# How far does the access transistor pull the high node down?

## The problem

A six-transistor SRAM cell stores a 1 on node X and a 0 on node Y. To write a 0 on X, its bitline is set to 0 and the wordline to $V_{DD}$. The bitline of Y is at $V_{DD}$. Node Y is first held at 0, so that the feedback of the cell is frozen, and is released later.

Three transistors meet at X:

- the n-channel access transistor A, between X and its bitline, with its gate at $V_{DD}$;
- the p-channel pull-up P, between the supply and X, with its gate at Y;
- the n-channel pull-down D, between X and ground, with its gate at Y.

Their counterparts at node Y are A′, P′ and D′. The gates of P′ and D′ are connected to X.

The cell is a model at a slow-n, fast-p corner:

| Quantity | Symbol | Value |
|---|---|---|
| supply and wordline voltage | $V_{DD}$ | 2.5 V |
| n-channel threshold | $V_{Tn}$ | 0.6 V |
| p-channel threshold, magnitude | $\lvert V_{Tp}\rvert$ | 0.45 V |
| pull-up-to-access strength ratio | $g=k_p/k_n$ | 0.3 |
| access strength (assumed) | $k_n$ | 0.2 mA/V² |

The strength of a transistor is $k=\mu C_{ox}W/L$, with mobility $\mu$, gate capacitance per area $C_{ox}$, width $W$ and length $L$. The ratio $g$ therefore contains the mobilities as well as the dimensions.

**Premises.** The transistors follow the square law of strong inversion: constant mobility, one threshold along the whole channel, no current below threshold and no growth of current beyond saturation. The p-well is at 0 and the n-well at $V_{DD}$. The capacitances of X and Y go to fixed potentials.

**Find**

1. the level $V_w$ to which X falls while Y is held at 0;
2. the largest $g$ for which the formula used in part 1 is valid;
3. the current that flows through P and A at this level;
4. whether the cell flips when Y is released, and the largest $g$ for which the same argument works;
5. the change of $V_w$ when either threshold moves by 10 mV further toward the slow-n, fast-p corner.

## Step 1: Decide which transistors conduct

**Stop and predict.** Y is at 0. Which of A, P and D carry current while X is being pulled down?

D has its gate and its source at 0, so it is off. A has its gate at $V_{DD}$ and its source at the bitline, which is at 0. Its gate overdrive is

$$U_n=V_{DD}-V_{Tn}=2.5\ \mathrm{V}-0.6\ \mathrm{V}=1.90\ \mathrm{V}.$$

P has its source at $V_{DD}$ and its gate at 0. Its overdrive, counted as a positive quantity, is

$$U_p=V_{DD}-\lvert V_{Tp}\rvert=2.5\ \mathrm{V}-0.45\ \mathrm{V}=2.05\ \mathrm{V}.$$

Both are on. The level of X is set by a contest between A, which removes charge, and P, which supplies it.

The source of A is at the potential of its well, and so is the source of P. Neither threshold is shifted by a source-to-well bias.

## Step 2: Obtain the two current laws

Take a channel with overdrive $U$ and a voltage $v$ between its ends, counted from the source. Where the channel potential is $\varphi$, the mobile charge per area has magnitude $C_{ox}(U-\varphi)$. The current $I$ is the same at every point of the channel, so

$$I\,L=\mu C_{ox}W\int_0^v (U-\varphi)\,d\varphi .$$

Division by $L$ gives the triode law

$$I=k\left(Uv-\tfrac12 v^2\right),\qquad 0\le v\le U .$$

**Stop and predict.** What happens to the charge at the drain end when $v$ reaches $U$, and what current results?

The charge there falls to zero. The current has reached $kU^2/2$, and in the square-law model it keeps this value for larger $v$:

$$I=\tfrac12 kU^2,\qquad v\ge U .$$

This is saturation. With $k$ in A/V² and voltages in V, both laws give amperes.

## Step 3: Assign a region to each transistor

Let $V$ be the voltage of X. The voltage across A is $V$, and the voltage across P is $V_{DD}-V$.

**Stop and predict.** X will end up at a low voltage. Which transistor is then in the triode region, and which is saturated?

A is in the triode region if $V\le U_n$. P is saturated if

$$V_{DD}-V\ge U_p=V_{DD}-\lvert V_{Tp}\rvert
\quad\Longleftrightarrow\quad
V\le \lvert V_{Tp}\rvert .$$

Assume for now that both conditions hold. The result has to confirm them.

## Step 4: Balance the currents

X stops moving when A removes as much current as P supplies:

$$k_n\left(U_nV-\tfrac12V^2\right)=\tfrac12k_pU_p^2 .$$

Multiply by $2/k_n$ and insert $g=k_p/k_n$:

$$2U_nV-V^2=gU_p^2 .$$

Each term is in V². The absolute strengths have cancelled, and their ratio remains.

**Stop and predict.** Drop the term $V^2$ for a quick estimate. Will the estimate be too low or too high?

The balance can be written as $V=(gU_p^2+V^2)/(2U_n)$. Dropping $V^2$ lowers the right side, so the estimate is too low:

$$V_w>\frac{gU_p^2}{2U_n}=0.332\ \mathrm{V}.$$

Now solve the full equation. In standard form it reads $V^2-2U_nV+gU_p^2=0$, with the roots

$$V=U_n\pm\sqrt{U_n^2-gU_p^2}.$$

**Stop and predict.** Which sign belongs to the cell?

The plus sign gives a voltage above $U_n$, which contradicts the triode region assumed for A. The minus sign remains:

$$\boxed{V_w=U_n-\sqrt{U_n^2-gU_p^2}}$$

## Step 5: Insert the values

The two terms under the root are

$$U_n^2=3.610\ \mathrm{V^2},\qquad
gU_p^2=0.3\times(2.05\ \mathrm{V})^2=1.261\ \mathrm{V^2}.$$

The root, which is needed again in Step 9, is

$$S=\sqrt{U_n^2-gU_p^2}=\sqrt{2.349\ \mathrm{V^2}}=1.533\ \mathrm{V}.$$

The level of the written node is therefore

$$V_w=1.900\ \mathrm{V}-1.533\ \mathrm{V}=0.367\ \mathrm{V}.$$

**Check the regions.** The level is below $\lvert V_{Tp}\rvert=0.45$ V, so P is saturated. It is also below $U_n=1.90$ V, so A is in the triode region. Both assumptions of Step 3 are confirmed.

**Check the direction.** A balance point is a level that X reaches if the net current drives X toward it. As $V$ rises, the current of A does not decrease, and the current of P does not increase. Up to $U_n$ the current of A even grows strictly. Hence for every $V$ above $V_w$, A removes more than P supplies. X starts at $V_{DD}$ and falls toward $V_w$. This answers part 1.

## Step 6: Find the limit of the formula

**Stop and predict.** If P is made stronger at fixed $k_n$, which of the two region conditions fails first?

A stronger P moves the balance to a higher $V$. Here $\lvert V_{Tp}\rvert$ is smaller than $U_n$, so the rising level meets $\lvert V_{Tp}\rvert$ first. P then leaves saturation.

Put $V=\lvert V_{Tp}\rvert$ into the balance $2U_nV-V^2=gU_p^2$:

$$g_{\max}=\frac{\lvert V_{Tp}\rvert\left(2U_n-\lvert V_{Tp}\rvert\right)}{U_p^2}.$$

The numbers give

$$g_{\max}=\frac{0.45\ \mathrm{V}\times\left(2\times 1.90\ \mathrm{V}-0.45\ \mathrm{V}\right)}{(2.05\ \mathrm{V})^2}=0.359.$$

The units cancel, as they must for a ratio of strengths. The given $g=0.3$ is below this limit. This answers part 2.

The limit also settles the sign under the root. For $g\le g_{\max}$,

$$U_n^2-gU_p^2\ge U_n^2-2U_n\lvert V_{Tp}\rvert+\lvert V_{Tp}\rvert^2=\left(U_n-\lvert V_{Tp}\rvert\right)^2\ge 0,$$

so $V_w$ is real throughout the range of the formula.

## Step 7: Check the level through the current

**Stop and predict.** The level did not depend on $k_n$. Does the current?

It does. Both currents are proportional to $k_n$ at fixed $g$. With the assumed $k_n=0.2$ mA/V², the pull-up strength is

$$k_p=gk_n=0.0600\ \mathrm{mA/V^2},$$

and the saturated P supplies

$$I_P=\tfrac12k_pU_p^2=0.126\ \mathrm{mA}.$$

The access transistor removes

$$I_A=k_n\left(U_nV_w-\tfrac12V_w^2\right)=0.126\ \mathrm{mA}.$$

The two agree, so the level satisfies the original current balance. This current flows from the supply through P and A to the bitline while Y is held at 0. It answers part 3 for the model cell.

## Step 8: Release the opposite node

X has not reached 0, yet the write may still succeed. What matters next is the effect of X on the inverter that drives Y.

**Stop and predict.** The gate of D′ is at X. At which voltage of X does D′ lose its hold on Y?

D′ is off when $V<V_{Tn}$. The computed level, 0.367 V, is below the threshold of 0.6 V. So X crosses $V_{Tn}$ on its way down. Release Y after this crossing and follow the two nodes.

**X stays below $V_{Tn}$.** Suppose that Y has risen to some voltage above 0. P then has less overdrive than before, and D can add to the current that leaves X. The current of A at a given $V$ is unchanged. At $V=V_{Tn}$ the net current was already directed out of X when Y was at 0, and it remains so. X cannot climb back through $V_{Tn}$.

**Y rises to $V_{DD}$.** D′ stays off, so nothing draws charge from Y to ground. A′ leads to a bitline at $V_{DD}$ and cannot pull Y down from a lower voltage. P′ has its gate at X, so its overdrive is larger than

$$V_{DD}-V_{Tn}-\lvert V_{Tp}\rvert=1.45\ \mathrm{V}.$$

This is positive. P′ therefore supplies current at every voltage of Y below $V_{DD}$, and Y charges to $V_{DD}$.

**X falls to 0.** When Y has passed $V_{DD}-\lvert V_{Tp}\rvert=U_p$, P is off. A then discharges X toward the bitline voltage. The cell has flipped.

### The largest ratio for this argument

The argument needs a held level below $V_{Tn}$. The limiting ratio $g_c$ places the balance at $V=V_{Tn}$.

**Stop and predict.** Can you insert $V=V_{Tn}$ into the boxed formula?

At this corner $V_{Tn}$ exceeds $\lvert V_{Tp}\rvert$, so P is in the triode region at $V=V_{Tn}$. The boxed formula does not apply there. The voltage across P is $V_{DD}-V_{Tn}$, which equals $U_n$. The balance becomes

$$k_n\left(U_nV_{Tn}-\tfrac12V_{Tn}^2\right)=k_p\left(U_pU_n-\tfrac12U_n^2\right),$$

and hence

$$g_c=\frac{V_{Tn}\left(2U_n-V_{Tn}\right)}{U_n\left(2U_p-U_n\right)}
=\frac{1.92\ \mathrm{V^2}}{4.18\ \mathrm{V^2}}=0.459.$$

For $g<g_c$ the held level lies below $V_{Tn}$, and the cell flips after the release. The given ratio satisfies this condition. For $g\ge g_c$ the held level does not fall below $V_{Tn}$, and the argument gives no verdict. This answers part 4.

The strength ratio $g$ is varied in the figure while Y is held at 0, with $V_{DD}=2.5$ V, $V_{Tn}=0.6$ V and $\lvert V_{Tp}\rvert=0.45$ V fixed. The level from the full current balance rises with $g$ and crosses $V_{Tn}$ at $g_c$. The boxed formula coincides with it up to $g_{\max}$; beyond that it gives too high a level, by very little at $g_c$ but clearly at larger ratios.

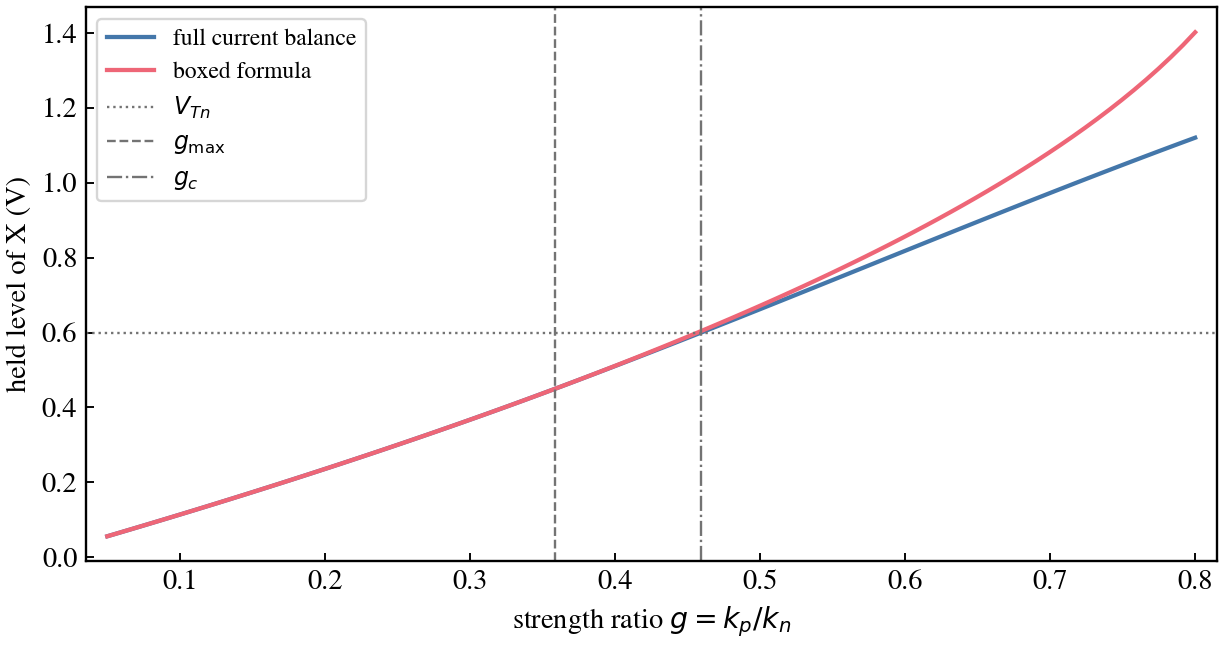

## Step 9: See what the corner does to the level

**Stop and predict.** Raise $V_{Tn}$ by 10 mV, or lower $\lvert V_{Tp}\rvert$ by 10 mV, at fixed $g$ and $V_{DD}$. Which change lifts $V_w$ more?

Differentiate the boxed formula. A higher $V_{Tn}$ lowers $U_n$ by the same amount, so

$$\frac{\partial V_w}{\partial V_{Tn}}=-\frac{\partial V_w}{\partial U_n}=\frac{U_n}{S}-1=\frac{V_w}{S}=0.240.$$

The third step uses $U_n-S=V_w$. A higher $\lvert V_{Tp}\rvert$ lowers $U_p$, so

$$\frac{\partial V_w}{\partial\lvert V_{Tp}\rvert}=-\frac{\partial V_w}{\partial U_p}=-\frac{gU_p}{S}=−0.401.$$

Both derivatives are in V/V. Their signs show that a slower n-channel device and a faster p-channel device both raise the level. To first order, the changes are

$$\Delta V_w=\frac{V_w}{S}\times 10\ \mathrm{mV}=2.40\ \mathrm{mV}$$

for the rise of $V_{Tn}$, and

$$\Delta V_w=\frac{gU_p}{S}\times 10\ \mathrm{mV}=4.01\ \mathrm{mV}$$

for the drop of $\lvert V_{Tp}\rvert$. The p-channel threshold has the larger effect in this cell, because $gU_p=0.615$ V exceeds $V_w=0.367$ V. This answers part 5.

## Results

| Part | Quantity | Result |
|---|---|---|
| 1 | held write level $V_w$ | 0.367 V |
| 2 | largest $g$ for the boxed formula | 0.359 |
| 3 | current through P and A | 0.126 mA |
| 4 | state after release of Y | flipped |
| 4 | limiting ratio $g_c$ | 0.459 |
| 5 | rise of $V_w$ from the shift of $V_{Tn}$ | 2.40 mV |
| 5 | rise of $V_w$ from the shift of $\lvert V_{Tp}\rvert$ | 4.01 mV |